# Condenser microphone sensitivity with parasitic capacitance

A dual-backplate silicon microphone has a movable diaphragm between two fixed backplates. This page treats one side at a time: the active backplate carries the bias charge, and the idle backplate is tied to the diaphragm, so there is no field in the idle gap. The last section puts the two sides together.

## Model and conventions

- The diaphragm is a rigid piston of area $A$, at ground potential. Diaphragm and backplates are conductors, and the active gap is a parallel-plate capacitor without fringe field.
- At the bias point the gap is $g$, the voltage is $V>0$ and the capacitance is $C_0=\varepsilon_0A/g$. The static deflection caused by the bias is already contained in $g$.
- The displacement $x$ is counted from the bias point, positive towards the active backplate. A positive sound pressure $p$ pushes in this direction with force $pA$.
- $k$ is the slope of the elastic restoring force at the bias point.
- $C_p$ is the fixed capacitance from the active backplate to ground, including the amplifier input.
- The sound period is short compared with the time in which charge passes through the bias resistor. The total charge $Q=(C_0+C_p)V$ is therefore fixed during the signal.
- Inertia and damping forces are left out, so the response is quasi-static.
- The output $v$ is the change of the backplate voltage $U$ from $V$, taken to first order in $p$.

Two abbreviations are used throughout:

$$\beta=\frac{C_p}{C_0+C_p},\qquad 1-\beta=\frac{C_0}{C_0+C_p}.$$

## Wrong attempt

**The following derivation is wrong. Do not use its result.**

> **Step 1.** The force between the plates of a parallel-plate capacitor is $F_e=Q_d^2/(2\varepsilon_0A)$, where $Q_d$ is the charge on the movable capacitor. The gap does not appear in it.
>
> **Step 2.** No charge enters or leaves the backplate node, so $Q_d$ is constant. Then $F_e$ is constant too, and the sound pressure works against the elastic stiffness alone: $x=pA/k$.
>
> **Step 3.** The capacitance changes by $C_0x/g$ to first order. With fixed total charge, the voltage $U=Q/(C+C_p)$ changes by
> $$v=-\frac{V}{g}\,\frac{C_0}{C_0+C_p}\,x.$$
>
> **Step 4.** Hence
> $$\left|\frac{v}{p}\right|_{\text{wrong}}=\frac{AV}{gk}\,\frac{C_0}{C_0+C_p}.$$

The attempt counts the division of the signal by $C_p$, but not the effect of $C_p$ on the stiffness.

## The symptom

Put the attempt's own voltage back into the force. By step 3, the voltage falls by the fraction $(1-\beta)x/g$. The gap falls by the fraction $x/g$, which is larger when $C_p>0$. The field in the gap is the ratio of the two, so to first order

$$\frac{E(x)}{E(0)}=\frac{1-(1-\beta)x/g}{1-x/g}\approx1+\beta\frac{x}{g}.$$

The electrostatic force is $\varepsilon_0AE^2/2$. It rises by the fraction $2\beta x/g$, whereas step 2 declared it constant. The two steps contradict each other unless $\beta=0$.

A model microphone shows the size of the contradiction. Its assumed parameters are an area of 0.8 mm², a biased gap of 2 µm, a stiffness of 200 N/m and a parasitic capacitance of 2 pF. The bias is 10 V, and the movable capacitance comes out as 3.54 pF.

At a pressure of 1 Pa, the attempt moves the diaphragm by 4 nm. The acoustic force is 0.800 µN. At the new position, with the total charge held fixed, the electrostatic force has grown by 0.128 µN. This is 16.0 % of the acoustic force, and nothing in the attempt's force balance holds it.

## The faulty line

The fault is in step 2: "No charge enters or leaves the backplate node, so $Q_d$ is constant."

The first half of the sentence fixes the sum of two charges, $Q=Q_d+C_pU$. It does not fix $Q_d$. When the diaphragm approaches, $U$ falls, the parasitic capacitor gives up charge, and this charge moves onto the movable capacitor. The attraction grows in the direction of the motion, which is a negative contribution to the stiffness.

## Mended derivation

**Charge on the movable capacitor.** At displacement $x$ the capacitance is $C=C_0/(1-x/g)$. Two capacitors at the same voltage share the total charge in proportion to their capacitances:

$$Q_d=Q\,\frac{C}{C+C_p}=\frac{(C_0+C_p)\,V\,C_0}{C_0+C_p(1-x/g)}=\frac{C_0V}{1-\beta x/g}.$$

**Force.** Insert this into step 1 and use $\varepsilon_0A=C_0g$:

$$F_e(x)=\frac{C_0V^2}{2g}\,\frac{1}{(1-\beta x/g)^2}.$$

At $x=0$ this force is balanced by the static elastic force. Its first-order change is

$$\delta F_e=\frac{C_0V^2}{g^2}\,\beta\,x.$$

**Stiffness.** The balance of the changes is $kx=pA+\delta F_e$. It gives $x=pA/k_{\text{eff}}$ with

$$k_{\text{eff}}=k-\frac{C_0V^2}{g^2}\,\frac{C_p}{C_0+C_p}.$$

**Voltage.** From $U=Q_d/C$ follows

$$U=V\,\frac{1-x/g}{1-\beta x/g},\qquad v=-(1-\beta)\frac{V}{g}\,x.$$

Step 3 of the attempt was therefore correct. With the mended displacement the sensitivity is

$$\boxed{\left|\frac{v}{p}\right|=\frac{AV}{g\,k_{\text{eff}}}\,\frac{C_0}{C_0+C_p}}$$

The ratio $v/p$ itself is negative: a positive pressure closes the gap and lowers the voltage.

### Check by energy

With fixed total charge no source does work, so the electrostatic force is minus the slope of the stored energy

$$W(x)=\frac{Q^2}{2(C+C_p)}.$$

The electrostatic part of the stiffness is the second derivative of $W$ at $x=0$. It equals $-\beta C_0V^2/g^2$, in agreement with the force calculation.

### Two limits

- **$C_p=0$:** Here $\beta=0$ and $k_{\text{eff}}=k$. All the charge sits on the movable capacitor, its force is constant, and the softening vanishes. The attempt agrees with the mended result in this case.
- **$C_p\to\infty$:** Here $\beta\to1$. The parasitic capacitor holds the voltage at $V$, and the stiffness tends to $k-C_0V^2/g^2$. The signal voltage tends to zero if this stiffness is positive.

The second limit also settles stability. For slow motion the bias source holds the voltage at $V$, so a stable bias point requires

$$\kappa=\frac{C_0V^2}{kg^2}<1.$$

Since $\beta<1$ for finite $C_p$, this condition makes $k_{\text{eff}}=k(1-\beta\kappa)$ positive for every finite $C_p$. The model microphone has $\kappa=$ 0.443.

### A shorter form

Substituting $k_{\text{eff}}=k(1-\beta\kappa)$ into the boxed result and multiplying out gives

$$\left|\frac{v}{p}\right|=\frac{AV}{gk}\,\frac{C_0}{C_0+(1-\kappa)C_p}.$$

At the same $g$ and $V$, the softening acts on the sensitivity like a reduction of the parasitic capacitance from $C_p$ to $(1-\kappa)C_p$. In the model, 2 pF acts like 1.11 pF. Because $0<\kappa<1$, the softening recovers part of the signal lost by division, but not all of it.

## Size of the error

The ratio of the two results is the ratio of the stiffnesses:

$$\frac{|v/p|_{\text{wrong}}}{|v/p|}=\frac{k_{\text{eff}}}{k}=1-\kappa\,\frac{C_p}{C_0+C_p}.$$

For $V>0$ and $C_p>0$ the attempt is too low. One side of the model microphone gives these values:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Stiffness (N/m) | 200 | 168 |
| Displacement per pressure (nm/Pa) | 4 | 4.76 |
| Sensitivity (mV/Pa) | 12.8 | 15.2 |

The attempt underestimates the sensitivity by 16.0 %, or 1.51 dB. A solution of the full force balance at 1 Pa, without linearisation, gives a voltage change of 15.2 mV. It supports the mended value.

Both sensitivities start from the same value at $C_p=0$ and fall as $C_p$ grows, but the wrong attempt falls faster and stays below the mended result. The curves show one side of the model microphone against $C_p$, with the area held at 0.8 mm², the gap at 2 µm, the stiffness $k$ at 200 N/m and the bias at 10 V. The vertical line marks the model's own parasitic capacitance of 2 pF.

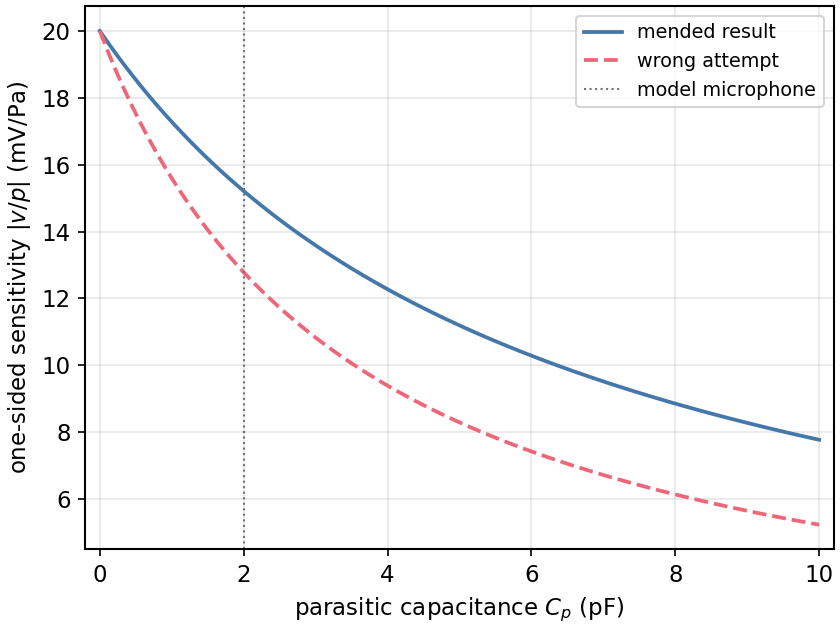

## Putting the two sides together

Now let both backplates be active, each with its own fixed charge, the same bias $V$, the same gap $g$ at the bias point and the same $C_p$ to ground. There is no capacitance between the backplates in this model. The static forces cancel, and the changes follow from the one-sided result by reflection.

If the diaphragm moves by $x$ towards the first backplate, the pull of the first grows by $\beta C_0V^2x/g^2$. The pull of the second, in the opposite direction, falls by the same amount. Both changes push the diaphragm further along $x$, so the softening terms add:

$$k_{\text{eff},2}=k-2\beta\,\frac{C_0V^2}{g^2}.$$

The voltages change in opposite directions. Their difference $v_1-v_2$ is twice the one-sided voltage for a given displacement, and therefore

$$\left|\frac{v_1-v_2}{p}\right|=\frac{2AV}{g\,k_{\text{eff},2}}\,\frac{C_0}{C_0+C_p}.$$

Stability with both voltages held now requires $2\kappa<1$, which the model fulfils. Its differential sensitivity is 37.6 mV/Pa. Doubling the mended one-sided value would give 30.4 mV/Pa, because it would count the softening of one side and miss that of the other. Doubling the wrong attempt would give 25.6 mV/Pa, which is 32.0 % too low.

When the sides are treated one at a time, add their stiffness changes first. Then calculate the common displacement, and from it the two voltages.